\section*{Can the single-ion anisotropy formulas be used for the Sm sublattice of SmCo$_5$?}

\subsection*{Question}

For a rare-earth ion of angular momentum $J$ in a uniaxial crystal field $B_{20}O_{20}+B_{40}O_{40}+B_{60}O_{60}$, written with Stevens operators, I have the zero-temperature anisotropy constant per ion
\begin{equation}\label{eq:K1}
K_1=-3J^{(2)}B_{20}-40J^{(4)}B_{40}-168J^{(6)}B_{60},
\end{equation}
where $J^{(k)}=J(J-\frac12)\cdots(J-\frac{k-1}{2})$. For the temperature dependence I have, in terms of the reduced magnetisation $m$,
\begin{equation}\label{eq:laws}
\frac{\langle O_{k0}\rangle(T)}{\langle O_{k0}\rangle(0)}\simeq m^{k(k+1)/2}\quad(1-m\ll1),
\qquad
\langle O_{k0}\rangle\propto m^k\quad(m\ll1).
\end{equation}
Both treat the ion as an angular momentum of fixed length. I want to apply them to Sm$^{3+}$, with $J=5/2$, in SmCo$_5$. Then $J^{(6)}=0$, so rank 6 drops out, and the rank-2 part of $K_1$ should start to fall as $m^3$. Where does the fixed $J$ enter the derivation? What is the first correction if $J$ is allowed to change, and how large is it here?

\subsection*{Answer}

Fixed $J$ enters when the eigenstates of the ion in the exchange field are taken from a single multiplet. Exchange acts on the spin alone, so it mixes in the next multiplet, $J=7/2$. The first correction is linear in $\eta$, the ratio of the exchange level spacing to the spin--orbit gap. At $T=0$ it multiplies the rank-2 term of $K_1$ by $1+2\eta$ and the rank-4 term by $1+120\eta/11$, and it creates a rank-6 term. It also changes the exponent 3. In the model below, whose parameters are assumed, $\eta=0.179$.

\subsubsection*{The model}

I take the following premises as a model of the Sm sublattice, with angular momenta in units of $\hbar$.
\begin{enumerate}
\item The ions are independent. Each has the configuration $4f^5$ and stays in the Hund's-rule term $L=5$, $S=5/2$, with spin--orbit coupling $\lambda\,\mathbf L\cdot\mathbf S$ and $\lambda>0$.
\item The cobalt sublattice is replaced by an exchange field that couples to the spin, with a strength $h>0$ independent of direction and temperature. Its axis $z$ makes an angle $\theta$ with the crystal axis.
\item The crystal field is axial and is kept to first order in the free energy.
\item Thermal averages run over the six levels that grow out of the lowest multiplet. This presupposes that $k_BT$ is small compared with the gap to the next one.
\end{enumerate}
The Hamiltonian is $H_0+V$, with
\begin{equation}\label{eq:H}
H_0=\lambda\,\mathbf L\cdot\mathbf S+hS_z,
\qquad
V=\sum_{k=2,4,6}c_kA_k\sum_{i=1}^{5}P_k(\cos\gamma_i).
\end{equation}
Here $\gamma_i$ is the angle between the position of electron $i$ and the crystal axis, the energies $A_k$ include the radial averages, and $c_2=2$, $c_4=8$, $c_6=16$ are the Stevens normalisation factors. At $h=0$ the multiplets lie at $\frac12\lambda J(J+1)$ plus a constant. The lowest has $J=5/2$, and $J=7/2$ lies above it by $\Delta=7\lambda/2$.

Define the multipole moments $Q_k=\sum_iP_k(\cos\vartheta_i)$, with $\vartheta_i$ measured from $z$. Since $H_0$ commutes with $J_z$, its thermal state is symmetric about $z$. In the addition theorem for $P_k(\cos\gamma_i)$ the terms that depend on the electron's azimuth then average to zero, and the free energy is
\begin{equation}
F(\theta)=F_0+\sum_kc_kA_k\langle Q_k\rangle P_k(\cos\theta),
\end{equation}
where $F_0$ and the averages belong to $H_0$. The constant $K_1$ is the coefficient of $\sin^2\theta$ when $F$ is expanded in powers of $\sin^2\theta$. With $P_k(\cos\theta)=1-\frac14k(k+1)\sin^2\theta+\dots$ we get
\begin{equation}\label{eq:K1gen}
K_1=-3A_2\langle Q_2\rangle-40A_4\langle Q_4\rangle-168A_6\langle Q_6\rangle .
\end{equation}
The factors 3, 40 and 168 thus come from axial symmetry, and they hold whether or not $J$ is fixed.

\subsubsection*{Where fixed $J$ enters}

Inside one multiplet the Wigner--Eckart theorem allows two replacements. The first is $S_z\to(g-1)J_z$, with
\begin{equation}
g-1=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=-\frac57 .
\end{equation}
It gives a ladder of equally spaced levels $E_M=-\varepsilon M$, where $M$ is the eigenvalue of $J_z$, $\varepsilon=5h/7$, and energies are counted from the unsplit multiplet. The stretched state $M=J$ is lowest.

The second is $c_kA_kQ_k\to B_{k0}O_{k0}$. Here $O_{k0}=c_kT_{k0}$, and $T_{k0}$ is the rank-$k$ tensor built from $\mathbf J$ whose value in the stretched state is $J^{(k)}$; for example, $T_{20}=\frac12[3J_z^2-J(J+1)]$. At $T=0$ this turns $A_k\langle Q_k\rangle$ into $B_{k0}J^{(k)}$, and \eqref{eq:K1gen} into \eqref{eq:K1}.

The power law rests on the same replacements. A rank-$k$ tensor obeys $\sum_a[J_a,[J_a,T_{k0}]]=k(k+1)T_{k0}$, with $a=x,y,z$. Call its diagonal elements $t_M$, and take $k\le2J$. The expectation value of this identity in the stretched state is $2J(t_J-t_{J-1})=k(k+1)t_J$, so
\begin{equation}\label{eq:step}
\frac{t_{J-1}}{t_J}=1-\frac{k(k+1)}{2J}.
\end{equation}
At low temperature the level $J-1$ has a small population $p$. To first order in $p$, the magnetisation falls by the fraction $1-m=p/J$ and $\langle T_{k0}\rangle$ by the fraction $k(k+1)p/2J$. This is the first law in \eqref{eq:laws}, valid to first order in $1-m$.

For the second law, expand the Boltzmann factor $e^{xJ_z}$ in $x=\varepsilon/k_BT$. The power $J_z^n$ contains ranks up to $n$, and tensors of different rank are orthogonal under the trace. Hence $\langle T_{k0}\rangle$ starts at $x^k$, while $m$ starts at $x$.

Both replacements are identities for matrix elements inside the multiplet. The assumption is that these are all the elements we need, that is, that the eigenstates of $H_0$ lie inside the multiplet. But $hS_z$ does not commute with $\mathbf J^2$. The label $M$ survives, and the label $J$ does not.

\subsubsection*{Dropping the assumption}

Treat $hS_z$ as a perturbation of the spin--orbit term, with the expansion parameter
\begin{equation}
\eta=\frac{\varepsilon}{\Delta}=\frac{5h}{7\Delta}.
\end{equation}
Write $|M\rangle$ for the unperturbed state with $J=5/2$. As a vector component, $S_z$ changes $J$ by at most one and conserves $M$. The vector $(S_z-\langle M|S_z|M\rangle)|M\rangle$ therefore lies wholly in the $J=7/2$ multiplet. There is a single energy denominator, and the first-order state is
\begin{equation}\label{eq:state}
|\psi_M\rangle=|M\rangle-\frac h\Delta\bigl(S_z-\langle M|S_z|M\rangle\bigr)|M\rangle .
\end{equation}
Let $X$ be an observable that is diagonal in the uncoupled basis $|M_L,M_S\rangle$, as $Q_k$ and $S_z$ are. Write $X(M)$ for its expectation value in the perturbed level, and define
\begin{equation}
\mathrm{cov}_M(X,Y)=\langle M|XY|M\rangle-\langle M|X|M\rangle\langle M|Y|M\rangle .
\end{equation}
With $S_z=M-L_z$ and $h/\Delta=7\eta/5$, the state \eqref{eq:state} gives
\begin{equation}\label{eq:X}
X(M)=\langle M|X|M\rangle+\frac{14}{5}\,\eta\,\mathrm{cov}_M(X,L_z).
\end{equation}
The second-order energy shift is $-(h^2/\Delta)\,\mathrm{cov}_M(S_z,S_z)$, so
\begin{equation}\label{eq:E}
E_M=-\varepsilon\Bigl[M+\frac{49}{25}\,\eta\,\mathrm{cov}_M(L_z,L_z)\Bigr].
\end{equation}
Relative to the level spacing this shift is also of first order in $\eta$, and it has to be kept in the Boltzmann factors.

\subsubsection*{The correction at zero temperature}

We need the distribution of $M_L$ in the stretched state $\sum a_{M_L}|M_L,\frac52-M_L\rangle$, where $M_L$ runs from 0 to 5. The condition that $J_+=L_++S_+$ annihilates this state reads
\begin{equation}
a_{M_L}\sqrt{(5-M_L)(6+M_L)}+a_{M_L+1}\sqrt{(5-M_L)(1+M_L)}=0 .
\end{equation}
The probabilities $w=|a|^2$ of neighbouring values are in the ratio $(M_L+6)/(M_L+1)$, and normalisation gives
\begin{equation}
w(M_L)=\binom{M_L+5}{5}\Big/\binom{11}{5}.
\end{equation}
The mean of $M_L$ is $30/7$ and its variance is $45/49$.

We also need the eigenvalues of $Q_k$ within the term. By the Wigner--Eckart theorem for the orbital motion they are $q_kr_k(M_L)$, where $r_k$ is the Clebsch--Gordan coefficient $\langle5\,M_L\,k\,0|5\,M_L\rangle$ divided by its value at $M_L=5$:
\begin{center}
\begin{tabular}{c|cccccc}
$M_L$ & 0 & 1 & 2 & 3 & 4 & 5\\ \hline
$r_2$ & $-2/3$ & $-3/5$ & $-2/5$ & $-1/15$ & $2/5$ & $1$\\
$r_4$ & $1$ & $2/3$ & $-1/6$ & $-1$ & $-1$ & $1$\\
$r_6$ & $-8/3$ & $-4/5$ & $12/5$ & $29/15$ & $-16/5$ & $1$
\end{tabular}
\end{center}
The constants $q_k$ follow from the state $M_L=5$, $M_S=5/2$, a single determinant with the orbitals $m_l=3,2,1,0,-1$ occupied. The seven $f$ orbitals together are spherical, so $q_k$ is minus the sum of the averages of $P_k$ in the two empty orbitals. Their angular densities are proportional to $\sin^4\vartheta\cos^2\vartheta$ and $\sin^6\vartheta$. Doing these integrals, and summing the rows above with the weights $w$, gives
\begin{center}
\begin{tabular}{c|ccc}
$k$ & $q_k$ & mean of $r_k$ & covariance of $r_k$ and $M_L$\\ \hline
2 & $1/3$ & $13/21$ & $65/147$\\
4 & $4/33$ & $13/84$ & $325/539$\\
6 & $-25/429$ & $0$ & $34/231$
\end{tabular}
\end{center}
Equation \eqref{eq:X} now yields the moments of the ground level:
\begin{equation}\label{eq:Q0}
\begin{aligned}
Q_2(\tfrac52)&=\frac{13}{63}\,(1+2\eta),\\
Q_4(\tfrac52)&=\frac{13}{693}\Bigl(1+\frac{120}{11}\eta\Bigr),\\
Q_6(\tfrac52)&=-0.0240\,\eta .
\end{aligned}
\end{equation}
The values at $\eta=0$ fix the Stevens coefficients through $J^{(2)}B_{20}=13A_2/63$ and $J^{(4)}B_{40}=13A_4/693$. Inserting \eqref{eq:Q0} in \eqref{eq:K1gen}, we obtain the corrected form of \eqref{eq:K1}:
\begin{equation}\label{eq:K1new}
\begin{aligned}
K_1(0)={}&-3J^{(2)}B_{20}\,(1+2\eta)-40J^{(4)}B_{40}\Bigl(1+\frac{120}{11}\eta\Bigr)\\
&+4.03\,\eta A_6+O(\eta^2).
\end{aligned}
\end{equation}

The origin of the signs is visible in \eqref{eq:state}, which multiplies each weight $w$ by $1+\frac{14}{5}\eta(M_L-\frac{30}{7})$. Exchange moves probability into the component $M_L=5$, $M_S=-5/2$, at the expense of all the others. For ranks 2 and 4 this component has the largest $r_k$, so both moments grow.

The rank-6 term has to be written with $A_6$, because $O_{60}$ vanishes identically for $J=5/2$. The triangle rule forbids a rank-6 element between two states with $J=5/2$, but it allows one between $5/2$ and $7/2$, and that element is the one the admixture brings in.

\subsubsection*{The correction at finite temperature}

From here on I follow the rank-2 term, the one for which you expect $m^3$. Each covariance above is a product of two matrix elements between the multiplets $5/2$ and $7/2$. By the Wigner--Eckart theorem such an element varies with $M$ as $(\frac{49}{4}-M^2)^{1/2}$ for rank 1 and as $M(\frac{49}{4}-M^2)^{1/2}$ for rank 2. The constants are already known from $M=5/2$. Define
\begin{equation}
u=\frac{1}{10}\Bigl(3M^2-\frac{35}{4}\Bigr),
\qquad
v=\frac{2}{15}M\Bigl(\frac{49}{4}-M^2\Bigr),
\end{equation}
and note that $\frac{3}{10}(\frac{49}{4}-M^2)=\frac{14}{5}-u$. Equations \eqref{eq:X} and \eqref{eq:E} become
\begin{equation}\label{eq:levels}
\begin{aligned}
Q_2(M)&=\frac{13}{63}\,(u+\eta v),\\
S_z(M)&=-\frac57\Bigl[M+2\eta\Bigl(\frac{14}{5}-u\Bigr)\Bigr],\\
E_M&=-\varepsilon\Bigl[M+\eta\Bigl(\frac{14}{5}-u\Bigr)\Bigr].
\end{aligned}
\end{equation}
The correction $v$ is odd in $M$, whereas $O_{20}$ is even. It therefore cannot be absorbed into a new value of $B_{20}$.

The Boltzmann weights are proportional to $e^{xM}(1-\eta xu)$ to first order in $\eta$ at fixed $x$. Write $\langle\cdots\rangle_0$ for the average with the uncorrected weights $e^{xM}$. The rank-2 part of $K_1$ is then
\begin{equation}\label{eq:f}
K_1(T)=-\frac{13}{21}A_2\,f,
\qquad
f=f_0+\eta f_1+O(\eta^2),
\end{equation}
with
\begin{equation}\label{eq:f1}
f_0=\langle u\rangle_0,
\qquad
f_1=\langle v\rangle_0-x\bigl(\langle u^2\rangle_0-\langle u\rangle_0^2\bigr).
\end{equation}
The first term of $f_1$ comes from the changed states and the second from the changed level spacings. As $T\to0$ we have $f_0\to1$ and $f_1\to2$, in agreement with \eqref{eq:K1new}.

\paragraph{Near saturation.}
At fixed $J$ the operators $J_z$, $S_z$ and $L_z+2S_z$ are proportional to one another and define the same $m$. After mixing they define three different reduced quantities, and the magnetic moment is the one that belongs to $L_z+2S_z=J_z+S_z$. Let $Y$ be any of the three, and put $m_Y=\langle Y\rangle/Y(\frac52)$. Repeating the two-level argument below \eqref{eq:step}, we find $K_1(T)/K_1(0)\simeq m_Y^{\,n}$ to first order in $1-m_Y$, with
\begin{equation}\label{eq:n}
n=\frac{1-Q_2(\frac32)/Q_2(\frac52)}{1-Y(\frac32)/Y(\frac52)} .
\end{equation}
The population $p$ has cancelled, so the shift of the levels plays no part here.

At $M=5/2$ we have $u=1$ and $v=2$; at $M=3/2$ we have $u=-1/5$ and $v=2$. To first order the numerator of \eqref{eq:n} is $\frac65(1-2\eta)$. The denominator is $\frac25$ for $J_z$, $\frac25(1-\frac{96}{25}\eta)$ for $S_z$, and $\frac25(1+\frac{48}{5}\eta)$ for the magnetic moment. The three exponents are
\begin{equation}\label{eq:exps}
n_J=3(1-2\eta),\qquad
n_S=3\Bigl(1+\frac{46}{25}\eta\Bigr),\qquad
n_\mu=3\Bigl(1-\frac{58}{5}\eta\Bigr).
\end{equation}
Even the sign of the correction to the exponent 3 depends on what is meant by $m$.

\paragraph{Weak polarisation.}
For $x\ll1$ we need plain averages over the six values of $M$. Those of $u$ and $v$ vanish, and those of $M^2$, $uM^2$, $vM$ and $u^2$ are $35/12$, $28/15$, $14/5$ and $14/25$. The lowest terms of \eqref{eq:f1} are then $f_0=\frac{14}{15}x^2$ and $f_1=\frac{56}{25}x$. Since $\eta/x=k_BT/\Delta$, in the range $\varepsilon\ll k_BT\ll\Delta$ we have
\begin{equation}\label{eq:high}
f\simeq\frac{14}{15}x^2\Bigl(1+\frac{12}{5}\frac{k_BT}{\Delta}\Bigr).
\end{equation}
To first order in $h$, \eqref{eq:levels} also gives
\begin{equation}\label{eq:mom}
\langle L_z+2S_z\rangle\simeq\frac56x-4\eta=\frac56x\Bigl(1-\frac{24}{5}\frac{k_BT}{\Delta}\Bigr).
\end{equation}
The relative corrections are now set by $k_BT/\Delta$, so they do not disappear when the exchange field is made weak. At fixed temperature $f$ still varies as $h^2$ and the moment as $h$. In that sense the $m^2$ law survives, but its coefficient depends on temperature. At $k_BT=5\Delta/24$ the moment \eqref{eq:mom} passes through zero while the anisotropy \eqref{eq:high} does not. Along a temperature sweep, therefore, $K_1$ is not proportional to the square of the sublattice magnetisation.

\subsubsection*{How large it is}

For the Sm sublattice I assume the round model parameters $\lambda/k_B=400$ K and $h/k_B=350$ K. The numbers that follow belong to this model and are not measured properties of SmCo$_5$. The gap is $\Delta/k_B=1400$ K, the level spacing is $\varepsilon/k_B=250$ K, and $\eta=0.179$. Because $K_1$ is taken to first order in the crystal field, the relative correction to each rank is independent of the $A_k$, and no values are needed for them.

To find what the higher orders in $\eta$ add, we can diagonalise $H_0$. For each $|M|\le5/2$ it is a tridiagonal $6\times6$ matrix in the basis $|M_L,M_S\rangle$ with $M_L+M_S=M$. The diagonal elements are $\lambda M_LM_S+hM_S$, and the element between $|M_L,M_S\rangle$ and $|M_L-1,M_S+1\rangle$ is
\begin{equation}
\frac\lambda2\sqrt{(L+M_L)(L-M_L+1)(S-M_S)(S+M_S+1)} .
\end{equation}
The lowest eigenstate of each block is the level that grows out of $|M\rangle$. Its expectation values, inserted in \eqref{eq:K1gen} and \eqref{eq:n}, give the last column of this table for $T\to0$:
\begin{center}
\begin{tabular}{l|ccc}
 & fixed $J$ & first order in $\eta$ & diagonalised\\ \hline
$\partial K_1/\partial A_2$ & $-0.619$ & $-0.840$ & $-0.768$\\
$\partial K_1/\partial A_4$ & $-0.750$ & $-2.21$ & $-1.93$\\
$\partial K_1/\partial A_6$ & $0$ & $0.720$ & $1.24$\\
$\langle L_z+2S_z\rangle$ & $0.714$ & $0.255$ & $0.417$\\
$n_J$ & $3$ & $1.93$ & $2.33$\\
$n_S$ & $3$ & $3.99$ & $4.28$\\
$n_\mu$ & $3$ & $-3.21$ & $0.713$
\end{tabular}
\end{center}
The first correction raises the magnitude of the rank-2 term by 36\,\%, and the diagonalisation by 24\,\%. For rank 4 the first correction is 1.95 times the leading term, and the diagonalisation confirms that this contribution more than doubles. The linear formula overstates the change for ranks 2 and 4 and understates it for rank 6.

The three exponents move in the directions that \eqref{eq:exps} predicts. For $n_\mu$, however, the relative correction $58\eta/5=2.07$ exceeds one. The linear formula then gives a negative exponent, whereas \eqref{eq:n} with the diagonalised levels gives a positive one below 1.

The next table shows the factor $f$ of \eqref{eq:f}. Its last column is the Boltzmann average of $\frac{63}{13}Q_2$ over the six diagonalised levels. At the highest temperature listed, the factor $e^{-\Delta/k_BT}$ that premise 4 discards is 0.94\,\%.
\begin{center}
\begin{tabular}{c|cccc}
$T$ (K) & $f_0$ & $f_0+\eta f_1$ & $\eta f_1/f_0$ & diagonalised\\ \hline
0 & 1 & 1.357 & 36\,\% & 1.240\\
100 & 0.897 & 1.200 & 34\,\% & 1.077\\
200 & 0.613 & 0.856 & 40\,\% & 0.744\\
300 & 0.401 & 0.613 & 53\,\% & 0.513
\end{tabular}
\end{center}
At each of these temperatures the diagonalised value lies between the fixed-$J$ value and the first-order one. At 300 K the first correction is 53\,\%, and the change to all orders in $\eta$ is 28\,\%.

The factor $f$ is plotted against temperature for $\lambda/k_B=400$ K and $h/k_B=350$ K, at fixed $J$, to first order in $\eta$, and from the diagonalised levels. As $T\to0$ the three curves level off at 1, 1.36 and 1.24, respectively. The diagonalised curve stays between the other two up to 300 K, so over this whole range fixed $J$ understates the magnitude of the rank-2 anisotropy and the first correction overstates it.

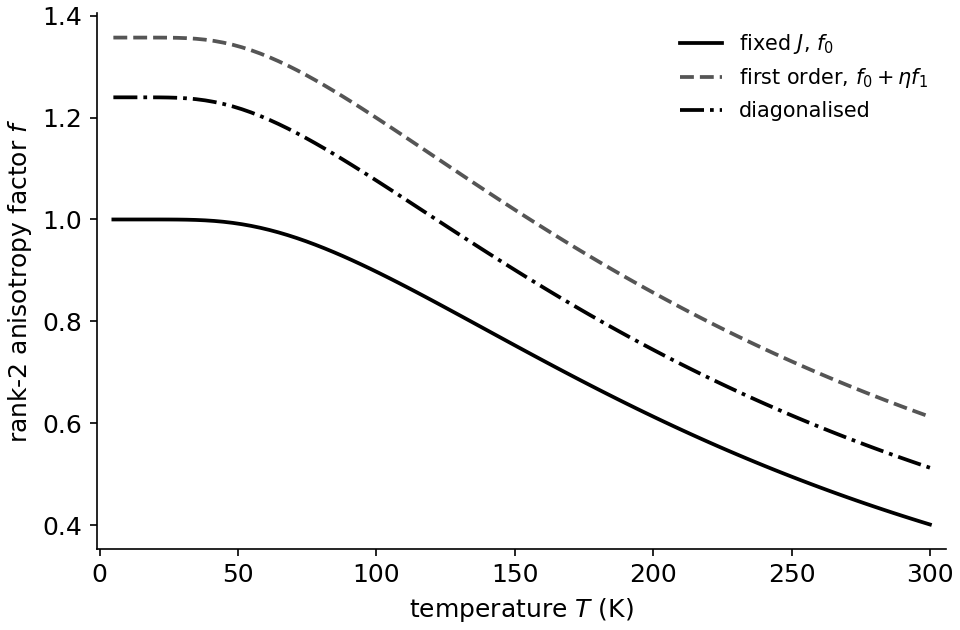

In this model, then, an $A_2$ deduced from a given rank-2 anisotropy at $T=0$ by means of \eqref{eq:K1} is too large in magnitude by a factor of 1.24. Rank 6 contributes to $K_1$ although $J^{(6)}=0$. And the rank-2 anisotropy starts to fall with the power 0.71 of the sublattice's own reduced magnetic moment, in place of the power 3.